\section*{Variance of the contact resistivity extracted from a line of gaps}

\textbf{Question.} Identical metal contacts of width $W$ and length $\ell$ lie on a conducting layer of sheet resistance $R_{sh}$. The resistance $R_i$ between neighbouring contacts is read at $N$ gaps $d_i$, and an unweighted straight-line fit yields the specific contact resistivity $\rho_c$. Find the relative variance of the extracted $\rho_c$ to first order in the reading noise, and evaluate it for a six-gap pattern.

\subsection*{Premises}

\begin{enumerate}
\item The metal is an equipotential, and the current is uniform across the width $W$. The layer has the same sheet resistance $R_{sh}$ under the contacts as in the gaps.
\item The contacts are long: the limit $\ell/L_T\to\infty$ is taken, with $L_T=\sqrt{\rho_c/R_{sh}}$ the transfer length.
\item $W$ and the $d_i$ are known without error, and at least two gaps differ.
\item Each reading is its model value plus noise $\varepsilon_i$. The $\varepsilon_i$ are independent, with mean zero and common variance $\sigma^2$.
\item The symbol $\mathrm{var}(\rho_c)$ denotes the variance of the part of the extracted value that is linear in the $\varepsilon_i$.
\end{enumerate}

\subsection*{(a) Resistance as a function of the gap}

Let $x$ run from the leading edge of a contact to its far end. Let $V(x)$ be the potential of the layer relative to the metal, and $I(x)$ the current in the layer. Ohm's law along the layer and through the interface gives
\begin{equation}
\frac{dV}{dx}=-\frac{R_{sh}}{W}\,I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}\,V .
\end{equation}
Differentiating the first equation and inserting the second gives $V''=V/L_T^2$. No current leaves the far end, so $I(\ell)=0$ and hence $V'(\ell)=0$. The solution is
\begin{equation}
V(x)=V(0)\,\frac{\cosh[(\ell-x)/L_T]}{\cosh(\ell/L_T)} .
\end{equation}
The current entering the contact is $I(0)=-(W/R_{sh})V'(0)=V(0)\,W\tanh(\ell/L_T)/(R_{sh}L_T)$. The contact resistance is therefore
\begin{equation}
R_c=\frac{V(0)}{I(0)}=\frac{R_{sh}L_T}{W}\coth\frac{\ell}{L_T}\;\longrightarrow\;\frac{R_{sh}L_T}{W}
\qquad(\ell/L_T\to\infty).
\end{equation}
The second contact has the same resistance, because reversing the current reverses both $V$ and $I$. Adding the gap resistance $R_{sh}d/W$ gives a straight line:
\begin{equation}
R(d)=a+b\,d,\qquad b=\frac{R_{sh}}{W},\qquad a=2R_c=2bL_T .
\end{equation}
Hence $L_T=a/(2b)$ and $R_{sh}=bW$, so that
\begin{equation}
\rho_c=R_{sh}L_T^2=\frac{W a^2}{4b} .
\end{equation}

\subsection*{(b) Least-squares line and its errors}

Define $\bar d=N^{-1}\sum_i d_i$, $\bar R=N^{-1}\sum_i R_i$ and $S_{dd}=\sum_i(d_i-\bar d)^2$. The fit minimises $\sum_i(R_i-\hat a-\hat b d_i)^2$. Setting the derivative with respect to $\hat a$ to zero gives
\begin{equation}
\hat a=\bar R-\hat b\,\bar d .
\end{equation}
The derivative with respect to $\hat b$ gives $\sum_i d_i(R_i-\hat a-\hat b d_i)=0$. Subtracting $\bar d$ times the first condition and inserting $\hat a$ leads to
\begin{equation}
\sum_i(d_i-\bar d)\left[R_i-\bar R-\hat b(d_i-\bar d)\right]=0
\quad\Longrightarrow\quad
\hat b=\frac{1}{S_{dd}}\sum_i(d_i-\bar d)R_i ,
\end{equation}
where $\sum_i(d_i-\bar d)=0$ removes $\bar R$. Since $S_{dd}>0$, the sum of squares is strictly convex in $(\hat a,\hat b)$, and this stationary point is its minimum.

Insert $R_i=a+bd_i+\varepsilon_i$ and write $\bar\varepsilon=N^{-1}\sum_i\varepsilon_i$. The errors of the fit are
\begin{equation}
\delta b=\hat b-b=\frac{1}{S_{dd}}\sum_i(d_i-\bar d)\,\varepsilon_i,\qquad
\delta a=\hat a-a=\bar\varepsilon-\bar d\,\delta b .
\end{equation}
Independence of the readings gives
\begin{equation}
\mathrm{var}(\bar\varepsilon)=\frac{\sigma^2}{N},\qquad
\mathrm{var}(\delta b)=\frac{\sigma^2}{S_{dd}},\qquad
\mathrm{cov}(\bar\varepsilon,\delta b)=\frac{\sigma^2}{N S_{dd}}\sum_i(d_i-\bar d)=0 .
\end{equation}
Thus $\bar\varepsilon$ and $\delta b$ are uncorrelated, whereas $\mathrm{cov}(\delta a,\delta b)=-\bar d\,\sigma^2/S_{dd}$.

\subsection*{(c) Propagation to the contact resistivity}

Let $u=\delta a/a$ and $v=\delta b/b$. The extracted value $\hat\rho_c=W\hat a^2/(4\hat b)$ satisfies, for $v\neq-1$,
\begin{equation}
\frac{\hat\rho_c}{\rho_c}-1=\frac{(1+u)^2}{1+v}-1=2u-v+\frac{(u-v)^2}{1+v} .
\end{equation}
The last term starts at second order in the noise and is dropped. With $a=2bL_T$, the linear part is
\begin{equation}
2u-v=\frac{\delta a}{bL_T}-\frac{\delta b}{b}
=\frac{\bar\varepsilon-(\bar d+L_T)\,\delta b}{bL_T} .
\end{equation}
The two terms in the numerator are uncorrelated, so their variances add:
\begin{equation}
\frac{\mathrm{var}(\rho_c)}{\rho_c^2}
=\frac{\sigma^2}{b^2L_T^2}\left[\frac1N+\frac{(\bar d+L_T)^2}{S_{dd}}\right].
\end{equation}
Inserting $b=R_{sh}/W$ gives the result
\begin{equation}
\boxed{\;\frac{\mathrm{var}(\rho_c)}{\rho_c^2}
=\left(\frac{\sigma W}{R_{sh}}\right)^2
\left[\frac{1}{N L_T^2}+\frac{(1+\bar d/L_T)^2}{S_{dd}}\right]\;}
\end{equation}

\subsection*{(d) Reading the result}

The fitted line evaluated at $d=-L_T$ has the error $\delta a-L_T\,\delta b=\bar\varepsilon-(\bar d+L_T)\,\delta b$, and its noise-free value there is $a-bL_T=bL_T=R_c$. To first order, the relative error of $\rho_c$ is therefore the error of the line extrapolated to $d=-L_T$, divided by the resistance of one contact.

The covariance of intercept and slope contributes
\begin{equation}
-\frac{4\,\mathrm{cov}(\delta a,\delta b)}{ab}
=\left(\frac{\sigma W}{R_{sh}}\right)^2\frac{2\bar d}{L_T S_{dd}}>0
\end{equation}
to the relative variance. Treating $\hat a$ and $\hat b$ as uncorrelated would omit this term and give too small a variance.

\subsection*{(e) Numerical illustration: six-gap NiSi pattern on n$^+$ Si}

The pattern is treated as a model system. Its contacts have width 10.0 $\mu$m and length 2.0 $\mu$m, and its gaps are 1.0, 2.0, 3.0, 4.0, 5.0 and 6.0 $\mu$m. The assumed parameters are a sheet resistance of 100 $\Omega$ per square, a contact resistivity of 10 $\Omega\,\mu$m$^2$ and a reading noise $\sigma$ of 0.05 $\Omega$.

The quantities entering the result are:
\begin{itemize}
\item transfer length $L_T$: 0.316 $\mu$m;
\item mean gap $\bar d$: 3.50 $\mu$m;
\item spread $S_{dd}$: 17.5 $\mu$m$^2$;
\item noise length $\sigma W/R_{sh}$: 5 nm;
\item first term in the bracket: 1.67 $\mu$m$^{-2}$;
\item second term in the bracket: 8.32 $\mu$m$^{-2}$.
\end{itemize}
The second term is the larger, so the slope error, extrapolated from $\bar d$ to $-L_T$, dominates the variance. The square root of the boxed expression gives a relative standard deviation of
\begin{center}
1.58 \%,
\end{center}
which corresponds to 0.158 $\Omega\,\mu$m$^2$. The covariance term of part (d) supplies 12.7 \% of the variance.

The plot below shows the relative standard deviation against $\rho_c$, together with the separate contributions of the two terms in the bracket, for the same gaps and contact width, with $R_{sh}$ fixed at 100 $\Omega$ per square and $\sigma$ at 0.05 $\Omega$. The relative error grows as $\rho_c$ falls, and the slope error remains the larger contribution throughout the plotted range.

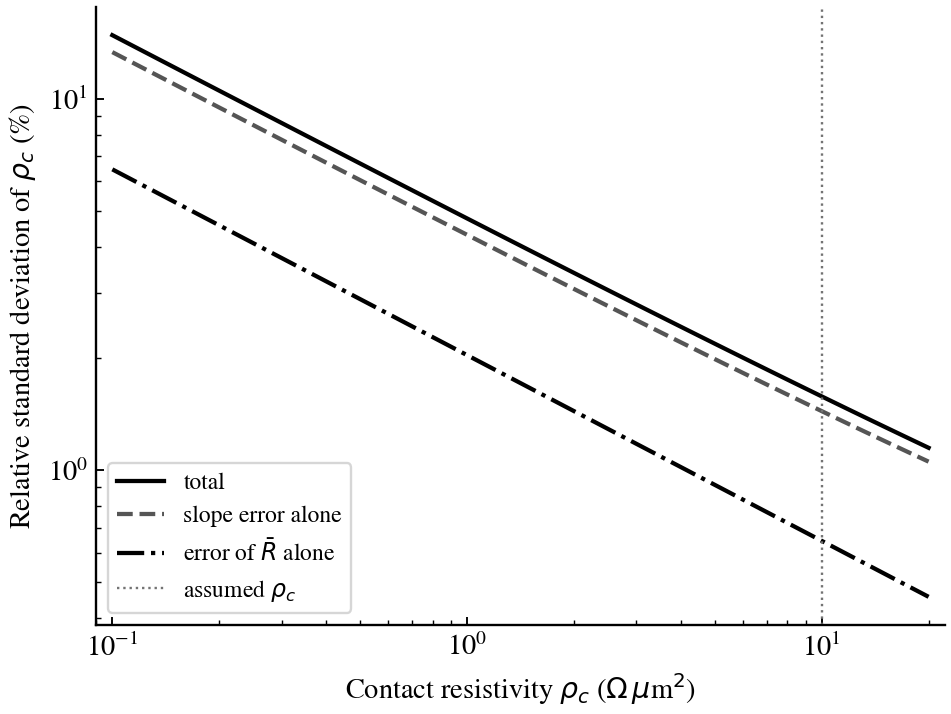

Two premises can be checked for these parameters. First, at finite $\ell$ the intercept is multiplied by $\coth(\ell/L_T)$ while the slope is unchanged. Noise-free readings would then return $\rho_c\coth^2(\ell/L_T)$, a relative excess of $1/\sinh^2(\ell/L_T)$, here 12.8 parts per million.

Second, the numerator of the dropped term in part (c) has the mean
\begin{equation}
\langle(u-v)^2\rangle=\frac14\left(\frac{\sigma W}{R_{sh}}\right)^2
\left[\frac{1}{NL_T^2}+\frac{(2+\bar d/L_T)^2}{S_{dd}}\right],
\end{equation}
because $u-v=[\bar\varepsilon-(\bar d+2L_T)\,\delta b]/(2bL_T)$. Its value is 71.4 parts per million. Each of these two numbers is less than one hundredth of the relative standard deviation. The standard deviation found here belongs to the model with its assumed parameters.